\section*{Ionisation-enhanced uptake of carbon dioxide through a water layer}

Carbon dioxide that dissolves in pure water can cross a stagnant layer in two forms: as neutral molecules, or as bicarbonate ions accompanied by hydrogen ions. The uptake from the gas is the sum of the carbon fluxes along these two paths.

\subsection*{Premises and conventions}

The layer occupies $0<x<d$, with the gas at $x=0$ and well-mixed bulk water at $x=d$. A prime means $\mathrm{d}/\mathrm{d}x$, and a molar flux is positive towards the bulk. The concentration of neutral dissolved $\mathrm{CO_2}$, with carbonic acid counted in, is $c$; that of $\mathrm{H^+}$ is $h$, and that of $\mathrm{HCO_3^-}$ is $b$. Their diffusion coefficients are $D_c$, $D_H$ and $D_B$. Equilibrium constants carry the units of the concentrations in them.

\begin{enumerate}
\item The layer is planar, stagnant, isothermal and in a steady state. The solution is ideal and dilute, with constant diffusion coefficients.
\item The reaction $\mathrm{CO_2+H_2O\rightleftharpoons H^++HCO_3^-}$ is in equilibrium at every point:
\begin{equation}
hb=K_1c. \label{eq:acid}
\end{equation}
\item The solution is electroneutral at every point and carries no electric current. Carbonate ions and foreign electrolytes are left out.
\item At the surface Henry's law fixes $c(0)=c_1=k_Hp$, where $p$ is the partial pressure of $\mathrm{CO_2}$. The bulk fixes $c(d)=c_2<c_1$.
\item In Problems 1 to 4 the self-ionisation of water is left out, so that its ion product $K_w$ is set to zero. Problem 5 lifts this premise.
\end{enumerate}

\subsection*{Problem 1. The ionised fraction}

Express $h$, $b$ and the ratio $b/c$ in terms of $c$.

\emph{Predict before reading on: if $c$ falls a hundredfold, by what factor does $b$ fall?}

\paragraph{Solution.}
With two singly charged ions, electroneutrality reads $h=b$. Equation~\eqref{eq:acid} then gives
\begin{equation}
h=b=\sqrt{K_1c},\qquad \frac{b}{c}=\sqrt{\frac{K_1}{c}}. \label{eq:root}
\end{equation}
A hundredfold fall in $c$ lowers $b$ tenfold and so raises $b/c$ tenfold. Bicarbonate holds more carbon than the neutral form when $c<K_1$.

\subsection*{Problem 2. Two ions, one flux}

Find the flux of bicarbonate in terms of its own gradient.

\emph{Predict: if $D_H$ is made very large, does the ion pair diffuse arbitrarily fast?}

\paragraph{Solution.}
Let $\phi=e\psi/(k_BT)$ be the electric potential $\psi$ in units of the thermal voltage. An ion of charge number $z_i$ and concentration $n_i$ obeys the Nernst--Planck law $J_i=-D_i(n_i'+z_in_i\phi')$. With $h=b$,
\begin{equation}
J_H=-D_H(b'+b\phi'),\qquad J_B=-D_B(b'-b\phi'). \label{eq:np}
\end{equation}
Zero current means $J_H=J_B$, which fixes the potential gradient:
\begin{equation}
\phi'=-\frac{D_H-D_B}{D_H+D_B}\,\frac{b'}{b}. \label{eq:field}
\end{equation}
For $D_H>D_B$ and $b'<0$ the potential rises towards the bulk. The field therefore holds the hydrogen ions back and pulls the bicarbonate forward. Inserting \eqref{eq:field} into either flux of \eqref{eq:np} gives
\begin{equation}
J_H=J_B=-D_ab',\qquad D_a=\frac{2D_HD_B}{D_H+D_B}. \label{eq:amb}
\end{equation}
The ambipolar coefficient $D_a$ is the harmonic mean of $D_H$ and $D_B$. Since $2D_B-D_a=2D_B^2/(D_H+D_B)$ is positive, $D_a$ stays below $2D_B$ however large $D_H$ becomes: the field can at most double the bicarbonate flux at a given gradient.

\subsection*{Problem 3. The total flux}

Find the steady uptake $J$ in terms of $c_1$, $c_2$ and $d$.

\emph{Predict: which is linear in $x$, the concentration $c$, the concentration $b$, or a combination of the two?}

\paragraph{Solution.}
The neutral form obeys Fick's law, $J_c=-D_cc'$. If $r$ is the net rate of ionisation per unit volume, the steady balances are $J_c'=-r$ and $J_B'=r$. The unknown rate cancels in their sum, so the carbon flux $J=J_c+J_B$ is the same at every depth. By conservation of carbon at the surface it equals the uptake from the gas.

Equations \eqref{eq:root} and \eqref{eq:amb} turn this flux into a derivative:
\begin{equation}
J=-\frac{\mathrm{d}}{\mathrm{d}x}\left(D_cc+D_a\sqrt{K_1c}\right). \label{eq:pot}
\end{equation}
The combination in brackets is thus linear in $x$. Integration from $0$ to $d$ gives the central result,
\begin{equation}
J=\frac{D_c(c_1-c_2)+D_a\sqrt{K_1}\left(\sqrt{c_1}-\sqrt{c_2}\right)}{d}. \label{eq:flux}
\end{equation}
The first term is the average of $J_c$ over the layer, and the second is the average of $J_B$. These averages define the neutral and the ionic path in what follows.

\subsection*{Problem 4. The enhancement factor}

Without ionisation the same boundary concentrations would drive the flux $J_0=D_c(c_1-c_2)/d$. Find $E=J/J_0$, and the condition under which the ionic path carries more than the neutral one.

\emph{Predict: does $E$ depend on the thickness of the layer?}

\paragraph{Solution.}
Divide \eqref{eq:flux} by $J_0$ and use $c_1-c_2=(\sqrt{c_1}-\sqrt{c_2})(\sqrt{c_1}+\sqrt{c_2})$:
\begin{equation}
E=1+\frac{D_a}{D_c}\,\frac{\sqrt{K_1}}{\sqrt{c_1}+\sqrt{c_2}}. \label{eq:enh}
\end{equation}
Both paths scale as $1/d$, so the thickness cancels. The ratio of the ionic to the neutral path is $E-1$, and the ionic share of the uptake is $(E-1)/E$. The ionic path dominates when $E>2$, that is, when
\begin{equation}
\sqrt{c_1}+\sqrt{c_2}<\sqrt{c_*},\qquad c_*=K_1\left(\frac{D_a}{D_c}\right)^2. \label{eq:cross}
\end{equation}
For a bulk free of $\mathrm{CO_2}$ this becomes $p<p_*=c_*/k_H$. In that case the neutral path is proportional to $p$ and the ionic path to $\sqrt{p}$, which is why the ionic path takes over at low pressure.

\subsection*{Problem 5. Restoring the ions of water}

For $c_2=0$, equation \eqref{eq:enh} grows without bound as $c_1\to0$. Add hydroxide, with concentration $o=K_w/h$ and diffusion coefficient $D_O$, and find the flux again.

\emph{Predict: does the divergence survive?}

\paragraph{Solution.}
Electroneutrality is now $h=b+o$. Multiplying it by $h$ gives
\begin{equation}
h^2=K_1c+K_w. \label{eq:hw}
\end{equation}
Equation \eqref{eq:root} is therefore the limit $K_1c\gg K_w$.

Define $w=h'/h+\phi'$. The two equilibria give $o'/o=-h'/h$ and $b'/b=c'/c-h'/h$, while \eqref{eq:acid} and \eqref{eq:hw} give $bc'/c=2h'$. The three Nernst--Planck fluxes become
\begin{equation}
J_H=-D_Hhw,\qquad J_O=D_Oow,\qquad J_B=-D_B(2h'-bw).
\end{equation}
Zero current, $J_H=J_B+J_O$, requires
\begin{equation}
w=\frac{2D_Bh'}{D_Hh+D_Bb+D_Oo}.
\end{equation}
Substituting this into $J_B$, with $o=K_w/h$ and $b=h-K_w/h$, yields
\begin{equation}
J_B=-g(h)\,h',\qquad g(h)=\frac{2D_B\left(D_Hh^2+D_OK_w\right)}{(D_H+D_B)h^2+(D_O-D_B)K_w}. \label{eq:g}
\end{equation}
The carbon flux is still independent of depth. Calling it $J_w$ and integrating as in Problem 3,
\begin{equation}
J_w=\frac{1}{d}\left[D_c(c_1-c_2)+\int_{h_2}^{h_1}g(h)\,\mathrm{d}h\right], \label{eq:full}
\end{equation}
where $h_1$ and $h_2$ follow from \eqref{eq:hw} at $c_1$ and $c_2$. For $K_w=0$ the function $g$ equals $D_a$, and \eqref{eq:flux} is recovered.

Now put $c_2=0$ and let $c_1\to0$. To first order in $c_1$ the interval of integration has length $K_1c_1/(2\sqrt{K_w})$, and on it $g$ tends to $g(\sqrt{K_w})=2D_B$. The enhancement $E_w=J_w/J_0$ therefore has the finite limit
\begin{equation}
\lim_{c_1\to0}E_w=1+\frac{D_BK_1}{D_c\sqrt{K_w}}. \label{eq:limit}
\end{equation}
The divergence disappears because water keeps $h$ at or above $\sqrt{K_w}$, which caps $b/c=K_1/h$. The ionic path dominates in this limit if $D_BK_1>D_c\sqrt{K_w}$.

\subsection*{Problem 6. A rinse tank below air}

A rinse tank has a stagnant boundary layer of thickness $d=5$~mm below air with $p=40$~Pa. The bulk is flushed with ultrapure water, so that $c_2=0$. Treat the layer as a model system obeying premises 1 to 4, with these assumed parameters:
\begin{center}
\begin{tabular}{ll}
\hline
Parameter & Assumed value \\
\hline
$D_c$ & $2 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ \\
$D_H$ & $9 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ \\
$D_B$ & $1.2 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ \\
$D_O$ & $5 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ \\
$K_1$ & $4.5 \times 10^{-4}\ \mathrm{mol\,m^{-3}}$ \\
$K_w$ & $10^{-8}\ \mathrm{mol^2\,m^{-6}}$ \\
$k_H$ & $3.5 \times 10^{-4}\ \mathrm{mol\,m^{-3}\,Pa^{-1}}$ \\
\hline
\end{tabular}
\end{center}
Find the uptake and its enhancement, with and without the ions of water. Repeat for a purge that lowers $p$ to $0.4$~Pa, and find the pressure at which the two paths are equal.

\emph{Predict: compare $c_1$ with $c_*$. Which path carries more carbon under air, and which under the purge?}

\paragraph{Solution.}
Equations \eqref{eq:amb} and \eqref{eq:cross} give $D_a=2.12 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ and $c_*=5.04 \times 10^{-4}\ \mathrm{mol\,m^{-3}}$. With $c_2=0$, equation \eqref{eq:flux} reduces to
\begin{equation}
J=\frac{D_cc_1+D_a\sqrt{K_1c_1}}{d},\qquad c_1=k_Hp.
\end{equation}
The condition $K_1c\gg K_w$ is not met next to the bulk, where $c$ goes to zero. Numerical integration of \eqref{eq:full} from $h_2=\sqrt{K_w}$ measures the effect on the flux. The model gives:
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Air & Purge \\
\hline
$c_1$ ($\mathrm{mol\,m^{-3}}$) & $0.0140$ & $1.40 \times 10^{-4}$ \\
$\sqrt{K_1c_1}$ ($\mathrm{mol\,m^{-3}}$) & $0.00251$ & $2.51 \times 10^{-4}$ \\
$K_1c_1/K_w$ & $630$ & $6.30$ \\
$J_0$ ($\mathrm{mol\,m^{-2}\,s^{-1}}$) & $5.60 \times 10^{-9}$ & $5.60 \times 10^{-11}$ \\
$J$ ($\mathrm{mol\,m^{-2}\,s^{-1}}$) & $6.66 \times 10^{-9}$ & $1.62 \times 10^{-10}$ \\
$J_w$ ($\mathrm{mol\,m^{-2}\,s^{-1}}$) & $6.63 \times 10^{-9}$ & $1.32 \times 10^{-10}$ \\
$E$ & $1.19$ & $2.90$ \\
$E_w$ & $1.18$ & $2.36$ \\
\hline
\end{tabular}
\end{center}

Under the purge $c_1<c_*$, and both $E$ and $E_w$ exceed 2: the ionic path dominates. Here $J$ lies $23$\,\% above $J_w$. The two paths are equal at $p_*=1.44$~Pa according to \eqref{eq:cross}, and at the lower pressure $0.93$~Pa found by solving $E_w=2$. As $p\to0$, equation \eqref{eq:limit} gives $E_w\to3.70$. Because the enhancement is larger under the purge, lowering the pressure by a factor of $100$ lowers the uptake $J_w$ by the smaller factor $50.1$.

Under air $c_1>c_*$, and the neutral path carries most of the carbon. Equation \eqref{eq:flux} lies $0.53$\,\% above $J_w$, so leaving out the ions of water changes the uptake by less than one per cent. The model tank takes up $J=6.66 \times 10^{-9}\ \mathrm{mol\,m^{-2}\,s^{-1}}$ through its $5$~mm layer. The ionic path carries $16$\,\% of this flux and raises the uptake $19$\,\% above that by diffusion of neutral $\mathrm{CO_2}$ alone.

How far can a lower pressure raise the enhancement? The plot shows $E$ and $E_w$ against $p$ for $c_2=0$ and the assumed parameters of the tank; neither depends on $d$. The curves nearly coincide under air, at $40$~Pa, but part as the pressure falls: $E$ passes 2, where the two paths are equal, at $1.44$~Pa and grows without bound, whereas $E_w$ passes 2 at $0.93$~Pa and levels off at $3.70$.

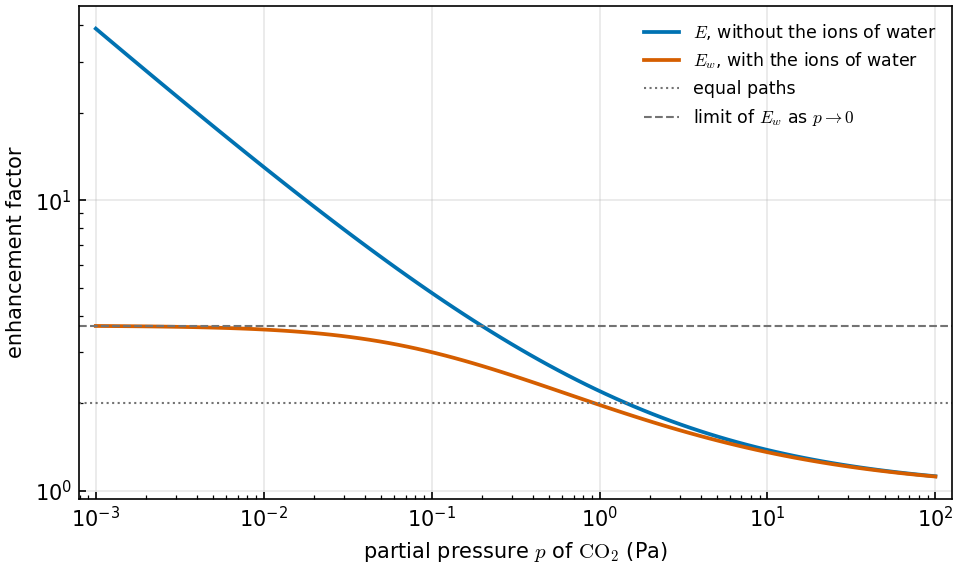

